# Molar pick-up of a saturated bubbler: a wrong attempt and its repair

**The first attempt in these notes is wrong.** It arrives at $n=F_c\,p_v/P$ for the molar flow of precursor leaving a saturated bubbler, whereas the premises below give $n=F_c\,p_v/(P-p_v)$. I label the lines of the wrong attempt with W, find the symptom that condemns it, and then trace the symptom to one line.

## Premises and notation

Pure carrier gas enters the bubbler at the molar flow $F_c$, metered upstream of the liquid. It passes through the liquid precursor and leaves through a single outlet, together with the vapour it has picked up. I write $n$ for the molar flow of precursor in the outlet and $F_{\mathrm{out}}$ for the total molar flow there. My premises are these.

1. The state is steady. I treat the volume of the headspace and the amount of gas in it as constant.
2. The headspace holds an ideal gas mixture at the temperature $T$ of the liquid and at the total absolute pressure $P$.
3. The outgoing gas is saturated and carries no droplets. Its precursor partial pressure equals the vapour pressure $p_v$, which I take to depend on $T$ and not on $P$.
4. The vapour does not associate or decompose, so one gas molecule carries one formula unit of precursor.
5. The carrier neither dissolves in the liquid nor reacts with it.
6. The pressures satisfy $0<p_v<P$.

I abbreviate the pressure ratio as

$$x=\frac{p_v}{P},\qquad 0<x<1 .$$

The setting is a trimethylgallium bubbler at 0 °C (273.15 K), fed with hydrogen and held at $P$ = 1000 mbar. I represent the liquid by a model source that obeys the six premises and has an assumed vapour pressure of $p_v$ = 90 mbar at this temperature. All numerical results below belong to this model source. For the hydrogen flow I choose $F_c$ = 5 mmol/min. The pressure ratio is then $x$ = 0.0900.

## The wrong attempt

I begin with the composition of the outgoing gas. By Dalton's law for an ideal mixture, the mole fraction $y$ of the precursor is its partial pressure divided by the total pressure. At saturation this is

$$y=\frac{p_v}{P}=x . \tag{W1}$$

Next I need the flow that carries this fraction. I argue, wrongly, that in a steady state as much gas leaves through the outlet as enters through the inlet, so that the metered flow is also the outlet flow:

$$F_{\mathrm{out}}=F_c . \tag{W2}$$

The precursor flow is the mole fraction times the total flow,

$$n=y\,F_{\mathrm{out}} . \tag{W3}$$

Inserting (W1) and (W2) into (W3), I obtain the **wrong answer**, which I call $n_w$:

$$n_w=F_c\,\frac{p_v}{P} . \tag{W4}$$

For the model source it gives 0.450 mmol/min.

This expression has the dimension of a molar flow, is proportional to the carrier flow, vanishes with the vapour pressure and grows when the headspace pressure is lowered. The expression $F_c\,p_v/(P-p_v)$ shares all four properties, so none of these checks can decide between the two. I need a check that uses a premise the attempt has not used, and premise 5 is such a premise.

## The symptom: hydrogen goes missing

The outlet gas has two components, so its hydrogen mole fraction is $1-x$. With the outlet flow of (W2), hydrogen leaves at the rate $(1-x)F_c$, while it enters at the rate $F_c$. The difference is

$$D=F_c-(1-x)F_c=xF_c=n_w . \tag{1}$$

In the model, 5 mmol/min of hydrogen go in and 4.55 mmol/min come out. Premises 1 and 5 require $D=0$, since the hydrogen can be neither stored nor consumed. Equation (1) says instead that one hydrogen molecule disappears for each precursor molecule delivered. My attempt has replaced part of the carrier by vapour, where it should have added the vapour to the carrier.

I can try to save the attempt by letting the missing hydrogen collect in the headspace. At fixed temperature and fixed headspace volume $V_h$, with the precursor partial pressure held at $p_v$, the ideal gas law then gives

$$\frac{dP}{dt}=\frac{RT}{V_h}\,D , \tag{2}$$

where $R$ is the gas constant. For an assumed headspace volume of 100 cm³ the pressure would start to climb at 102 mbar/min. That contradicts the steady pressure from which I started, so the rescue fails.

The same defect shows without any numbers in the limit $P\to p_v$, approached from above. There (W4) tends to the finite value $n_w=F_c$, and the hydrogen fraction $1-x$ tends to zero. The attempt thus describes a vessel that takes in pure hydrogen and gives out pure precursor at the same molar rate. A fixed hydrogen flow can leave at a vanishing mole fraction if the total flow grows without bound, and not otherwise. A correct formula must therefore diverge in this limit, and (W4) stays finite.

## The faulty line

Line (W1) follows from premises 2 and 3. Line (W3) is the meaning of a mole fraction in a flowing mixture, with premise 4 ensuring that molecules and formula units are counted alike. Both lines stand.

**The faulty line is (W2), which treats the carrier flow $F_c$ as the total outlet flow.** A steady state does require the gas leaving the headspace to equal the gas entering it. But gas enters by two routes, through the inlet tube and by evaporation of the liquid, and I counted the first alone. The evaporation rate is $n$, because in a steady state all that evaporates must leave through the outlet. The line should read

$$F_{\mathrm{out}}=F_c+n . \tag{3}$$

Equation (3) reduces to (W2) for $n=0$. I had therefore set the pick-up to zero in one line and calculated a nonzero pick-up from it in the next two.

## The mended derivation

I keep (W1) and (W3) and replace (W2) by (3). The unknown now stands on both sides:

$$n=x\,(F_c+n) . \tag{4}$$

Collecting the terms in $n$ gives $(1-x)\,n=xF_c$. Premise 6 allows me to divide by $1-x$, and the result is

$$\boxed{\,n=F_c\,\frac{x}{1-x}=F_c\,\frac{p_v}{P-p_v}\,} \tag{5}$$

under premises 1 to 6. The total outlet flow follows from (3):

$$F_{\mathrm{out}}=\frac{F_c}{1-x}=F_c\,\frac{P}{P-p_v} . \tag{6}$$

Now I repeat the two checks that the attempt failed. The hydrogen outflow is $(1-x)F_{\mathrm{out}}=F_c$, so the carrier balance closes. As $P\to p_v$ from above, both $n$ and $F_{\mathrm{out}}$ diverge, as that balance demands. For $P\le p_v$ a saturated headspace leaves no positive partial pressure for the hydrogen, so there is no steady saturated state with a carrier flow, and (5) does not apply.

Equation (5) can also be read as $n/F_c=p_v/(P-p_v)$. The two gases share one outlet, so their molar flows stand in the ratio of their partial pressures. The partial pressure that belongs to $F_c$ is that of the hydrogen, $P-p_v$.

### A second route: following one bubble

To check (5) without a flow balance, I follow a parcel containing a fixed amount $N_c$ of hydrogen while it takes up vapour at constant $T$ and constant total pressure $P$. When its precursor partial pressure has reached $p$, its hydrogen partial pressure is $P-p$. The ideal gas law, applied first to the hydrogen and then to the precursor, gives the volume $V$ of the parcel and its precursor content $N_v$:

$$V=\frac{N_cRT}{P-p},\qquad N_v=\frac{pV}{RT}=N_c\,\frac{p}{P-p} . \tag{7}$$

At saturation $p=p_v$. Parcels carry hydrogen through the bubbler at the rate $F_c$, so replacing $N_c$ by $F_c$ and $N_v$ by $n$ reproduces (5).

Between $p=0$ and $p=p_v$ the parcel swells by the factor $P/(P-p_v)$. If I freeze its volume at the dry value $N_cRT/P$, I get $N_v=N_c\,p_v/P$, which is (W4) again. The slip thus amounts to saturating the volume of the dry carrier and omitting the volume that the vapour adds.

### Where the wrong answer sits in the right one

I can also solve (4) by iteration, with $n_0=0$ and $n_{k+1}=x(F_c+n_k)$. Each step saturates the extra gas added by the step before. Summing the finite geometric series gives

$$n_k=F_c\sum_{j=1}^{k}x^j=n\,\bigl(1-x^k\bigr) . \tag{8}$$

The first iterate is $n_1=xF_c=n_w$. The wrong answer is therefore the leading term of the correct one in powers of $x$, that is, the dilute estimate. Since $0<x<1$, the iterates rise towards $n$, and the $k$-th falls short by the fraction $x^k$.

## The size of the error

Dividing (5) by (W4), I find that the saturated pick-up exceeds the dilute estimate by the factor

$$\frac{n}{n_w}=\frac{P}{P-p_v}=\frac{1}{1-x} . \tag{9}$$

The relative error depends on which flow I take as the reference, so I record both forms:

$$\frac{n-n_w}{n}=x,\qquad \frac{n-n_w}{n_w}=\frac{x}{1-x} . \tag{10}$$

I call the first the shortfall. Neither form contains $F_c$, so no change of carrier flow reduces the relative error as long as the gas stays saturated.

For the model source at 0 °C and 1000 mbar, the mended pick-up is **0.495 mmol/min**, against the wrong 0.450 mmol/min. The factor (9) is 1.099. The wrong answer is **9.00 % too low**; put the other way, the source delivers 9.89 % more than I first calculated. The total outlet flow is 5.49 mmol/min. The second iterate of (8) would leave a shortfall of 0.81 %.

Keeping the temperature and the carrier flow fixed and lowering the headspace pressure, I obtain the following values.

| $P$ (mbar) | wrong $n_w$ (mmol/min) | mended $n$ (mmol/min) | factor $n/n_w$ | shortfall (%) |
|---|---|---|---|---|
| 1000 | 0.450 | 0.495 | 1.10 | 9 |
| 500 | 0.900 | 1.10 | 1.22 | 18 |
| 250 | 1.80 | 2.81 | 1.56 | 36 |
| 125 | 3.60 | 12.9 | 3.57 | 72 |

By (10), the shortfall stays within a tolerance $\varepsilon$ if and only if $p_v\le\varepsilon P$. For a tolerance of 1 % at 1000 mbar, the vapour pressure must not exceed 10 mbar. The model source does not meet this condition.

The headspace pressure $P$ varies continuously in the plot of the mended pick-up $n$, the second iterate $n_2$ and the wrong answer $n_w$, for which I hold $p_v$ = 90 mbar and $F_c$ = 5 mmol/min fixed. The three curves lie close together at high pressure, where the headspace is dilute, and separate as $P$ falls towards $p_v$. There $n$ climbs far above the carrier flow, as the hydrogen balance demands, while $n_w$ stays below $F_c$ and $n_2$ recovers only part of the difference.

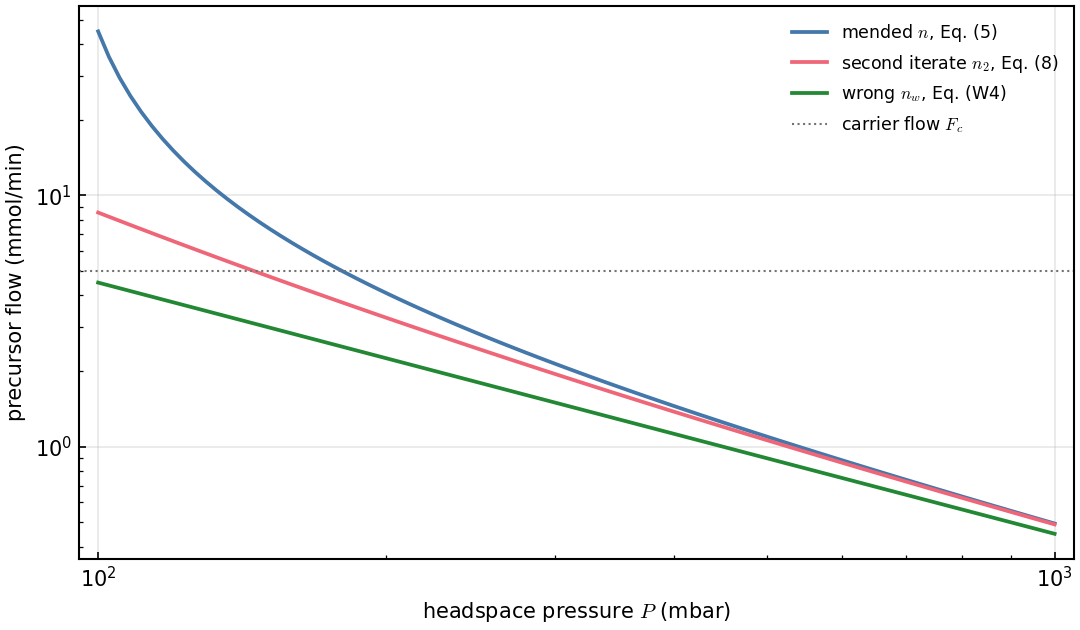

## What the error does downstream

**A single calibration factor does not remove it.** Suppose I rescale (W4) to agree with (5) at one pressure $P_1$ and then move to another pressure $P_2$. The wrong formula predicts that the pick-up changes by $P_1/P_2$, whereas (5) gives

$$\frac{n(P_2)}{n(P_1)}=\frac{P_1-p_v}{P_2-p_v} . \tag{11}$$

Going from 1000 mbar to 500 mbar, I would expect a doubling, and the model source delivers a factor of 2.22.

**Dilution after the bubbler does not remove it.** A further hydrogen flow $F_d$, joined to the outlet line without changing $P$, leaves $n$ unchanged. The precursor mole fraction becomes $n/(F_c+n+F_d)$, while the wrong attempt gives $n_w/(F_c+F_d)$. As $F_d$ grows without bound, the ratio of the first to the second tends to $n/n_w$, the full factor (9). The dilute estimate therefore needs a dilute headspace, however dilute the gas is when it reaches the reactor.

**The V/III ratio inherits it.** I define this ratio as the molar feed of group-V atoms divided by that of gallium atoms. With the group-V feed fixed, a ratio $r_w$ planned from $n_w$ is in fact

$$r=r_w\,\frac{n_w}{n}=r_w\,(1-x) . \tag{12}$$

A planned ratio of 100 becomes 91.0 with the model source. To deliver the gallium flow $n_w$ that I had planned, and so restore the ratio, I solve (5) for the carrier flow and get $n_w(P-p_v)/p_v=(1-x)F_c$. The hydrogen flow into the bubbler must be set to 4.55 mmol/min instead of 5 mmol/min.